\section*{Response of a granular film to changes of its junctions}

\paragraph{Question.}
Model a granular aluminium film as a large square lattice of normal-metal grains. The junctions are identical, with resistance $R_T$ and capacitance $C$; there is no capacitance to ground. Let $E_C^*$ be the temperature at which a single junction's one-loop conductance extrapolates to zero. How do the film's conductance and $E_C^*$ respond if (a) the temperature is halved, (b) $C$ is doubled at fixed $R_T$, (c) the junction area is doubled, (d) the barrier is thickened, (e) the lattice is made triangular?

Set $\hbar=k_B=1$ and $\beta=1/T$. Take $g=h/(e^2R_T)\gg1$ and $E_C=e^2/2C\gg T$. Grain levels are continuous, with constant density $\nu$ per spin. Each junction has many weakly transmitting channels, with mean square tunnelling element $|t|^2$.

\paragraph{Action.}
In the coherent-state path integral for one junction, decouple the charging energy by a voltage $\dot\phi/e$ and gauge it into the tunnelling amplitude, $t\to t\exp(i\phi)$. Integrate out the electrons. Second order in $t$ gives
\[
2|t|^2\iint d\tau\,d\tau'\,G(\tau-\tau')G(\tau'-\tau)\cos(\phi-\phi'),
\]
where $\phi'=\phi(\tau')$ and $G(\tau)=-\pi\nu T/\sin(\pi T\tau)$ is the Green function summed over levels. The golden rule gives $g=8\pi^2\nu^2|t|^2$. Subtracting the value at constant $\phi$ leaves the Ambegaokar--Eckern--Schoen action
\begin{equation}
S=\int_0^\beta\frac{\dot\phi^2}{4E_C}\,d\tau+S_t,\qquad
S_t=\frac g2\int_0^\beta\!\!\int_0^\beta d\tau\,d\tau'\,
\frac{T^2\sin^2[(\phi-\phi')/2]}{\sin^2[\pi T(\tau-\tau')]}.
\end{equation}

\paragraph{Instantons.}
Paths obey $\phi(\beta)=\phi(0)+2\pi W$ with integer $W$. Expand $\exp(i\phi)=\sum_n c_nu^n$, with $u=\exp(2\pi iT\tau)$. Then $W=\sum_n n|c_n|^2$, and $\int_0^1dx\,\sin^2(\pi nx)/\sin^2(\pi x)=|n|$ gives
\begin{equation}
S_t=\frac g2\sum_n|n|\,|c_n|^2\ \ge\ \frac g2|W|.
\end{equation}
Equality holds when no two frequencies present have opposite signs. This is so for the Korshunov instantons
\begin{equation}
\exp(i\phi)=\prod_{a=1}^{W}\frac{u-w_a}{1-\bar w_au},\qquad |w_a|<1,
\end{equation}
and for their complex conjugates, which have negative $W$. An offset charge $qe$ weights each sector by $\exp(2\pi iqW)$. The dependence on $q$ therefore starts at $|W|=1$, with the factor $\exp(-g/2)$.

\paragraph{One loop.}
For $W=0$ write $\phi=\sum_n\phi_nu^n$, dropping the constant mode. The quadratic action is $\sum_{n>0}gn(1+n/N)|\phi_n|^2$, with $N=gE_C/(2\pi^2T)$. Hence
\begin{equation}
\langle\phi^2\rangle=\frac2g\sum_{n>0}\frac{N}{n(n+N)}=\frac2g\,[\psi(N+1)+\gamma],
\end{equation}
where $\psi$ is the digamma function and $\gamma$ is Euler's constant.

Define $g(T)$ as the coefficient of $|\phi_1|^2$ in $S_t$ after averaging over fluctuations. The quartic term multiplies the kernel by $1-\frac12\langle(\phi-\phi')^2\rangle$. The mode $n=1$ cancels the kernel's denominator, so this factor is averaged uniformly over $\tau-\tau'$. Thus $g(T)=g(1-\langle\phi^2\rangle)$.

In a film of $M\gg1$ grains with $z$ neighbours each, $\phi$ is a difference of grain phases. Both quadratic terms have the same lattice structure. By equipartition, $M-1$ modes per frequency are shared among $zM/2$ equivalent junctions, which multiplies $\langle\phi^2\rangle$ by $2/z$. To first order in $\langle\phi^2\rangle$,
\begin{equation}\label{eq:gT}
g(T)=g-\frac4z[\psi(N+1)+\gamma]\simeq g-\frac4z\ln\frac{T_0}{T},
\end{equation}
where the last form takes $N\gg1$ and
\begin{equation}
T_0=\frac{\exp(\gamma)\,gE_C}{2\pi^2}=\frac{\exp(\gamma)}{2\pi R_TC}.
\end{equation}
Putting $z=2$ recovers the single junction, $g(T)\simeq g-2\ln(T_0/T)$. The extrapolated zeros define two one-loop scales:
\begin{equation}\label{eq:scales}
E_C^*=T_0\exp(-g/2)\quad\text{(junction)},\qquad
T^*=T_0\exp(-zg/4)\quad\text{(film)}.
\end{equation}
The one-loop scale $E_C^*$ contains the same factor $\exp(-g/2)$ as the weight of a $|W|=1$ instanton.

To logarithmic accuracy, take the film as a resistor network with conductances $g(T)e^2/h$. The Joule heat in a uniform field gives the sheet conductance $\sigma=s\,g(T)e^2/h$, with $s=1$ for the square lattice ($z=4$) and $s=\sqrt3$ for the triangular one ($z=6$).

\paragraph{Reasoning.}
\begin{itemize}
\item[(a)] Cooling brings more modes below the cutoff $N$. Fluctuations grow and $g(T)$ falls by $\ln2$, independently of $g$ and $C$. Both scales stay fixed.
\item[(b)] A larger capacitance suppresses fast fluctuations, and $T_0$ halves. So $g(T)$ rises by $\ln2$ and both scales halve.
\item[(c)] Take $g$ and $C$ proportional to area. Then $R_TC$ and the logarithm stay fixed. So $g(T)$ rises by the original $g$, while $\ln E_C^*$ falls by $g/2$ and $\ln T^*$ by $g$.
\item[(d)] Assume $g\propto\exp(-2\kappa d)$ and $C\propto1/d$ for barrier thickness $d$ and decay constant $\kappa$. A step $\delta>0$ gives $\Delta g=g[\exp(-2\kappa\delta)-1]$ and $\Delta\ln T_0=-2\kappa\delta+\ln(1+\delta/d)$. To first order in $\delta$,
\begin{equation}
\Delta g(T)=-\Big[2\kappa(g-1)+\frac1d\Big]\delta,\qquad
\Delta\ln E_C^*=\Big[\kappa(g-2)+\frac1d\Big]\delta.
\end{equation}
Since $g\gg1$, the conductance falls and $E_C^*$ rises.
\item[(e)] More junctions share each mode, so the deficit $g-g(T)$ drops to $2/3$ of its value and $\ln T^*$ falls by $g/2$. But $s$ grows too: the slope $d\sigma/d\ln T=(4s/z)e^2/h$ rises by the factor $2/\sqrt3$.
\end{itemize}

\paragraph{Calculation.}
Assume the model parameters $g=20$, $E_C=10$~meV, $\kappa=10$~nm$^{-1}$ and $d=1$~nm. Take $T=4$~K and $\delta=0.01$~nm. The model then has $N=29.4$, $T_0=209$~K and $E_C^*=0.00951$~K. Its square film has $\langle\phi^2\rangle=0.20$ and $g(T)=16.0$.

The table follows from \eqref{eq:gT} and \eqref{eq:scales}, without linearising in $\delta$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & $\Delta g(T)$, logarithm & $\Delta g(T)$, digamma & $\Delta\ln E_C^*$ & $\Delta\ln T^*$\\
\hline
(a) $T\to T/2$ & $-0.69$ & $-0.68$ & $0$ & $0$\\
(b) $C\to2C$ & $0.69$ & $0.68$ & $-0.69$ & $-0.69$\\
(c) area doubled & $20.00$ & $20.00$ & $-10.00$ & $-20.00$\\
(d) $d\to d+\delta$ & $-3.44$ & $-3.44$ & $1.62$ & $3.44$\\
(e) $z=4\to6$ & $1.32$ & $1.32$ & $0$ & $-10.00$\\
\hline
\end{tabular}
\end{center}

All signs agree with the reasoning. In (d), a barrier thicker by 1.0\% lowers $g(T)$ by 21\% and multiplies $E_C^*$ by 5.1. Changes (a)--(d) leave the logarithmic slope of $\sigma$ at $e^2/h$; change (e) raises it to $1.15\,e^2/h$.

The temperature is varied in the plot, which shows the logarithmic form of $g(T)$ for the square film with $g=20$ and $E_C=10$ meV, for changes (b), (d) and (e), and for a single junction. Doubling $C$ or thickening the barrier by $\delta=0.01$ nm shifts the film's line without tilting it, while the triangular lattice reduces the slope of $g(T)$ to $2/3$ of its value. The single junction falls twice as steeply as the square film and reaches zero at $E_C^*=0.00951$ K, although all lines are only extrapolations once the deficit $g-g(T)$ is comparable to $g$.

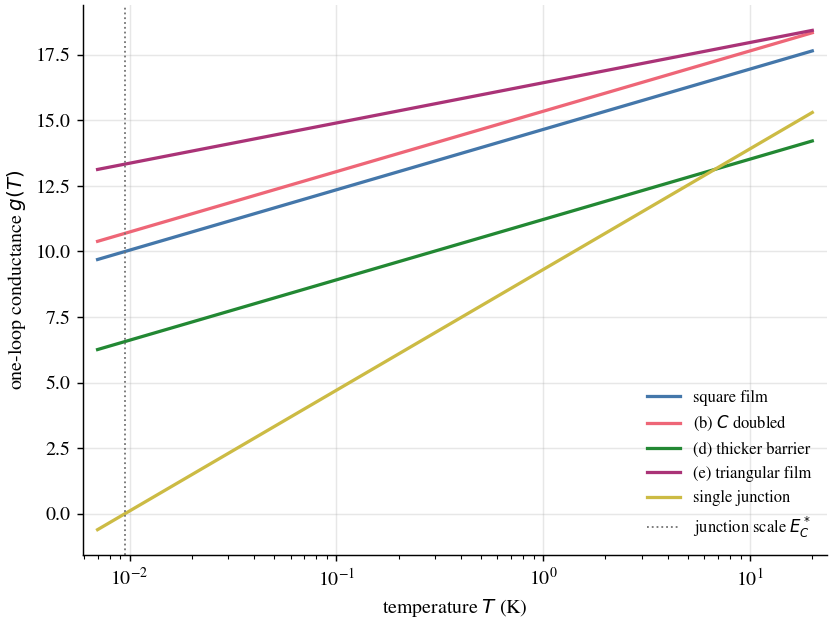

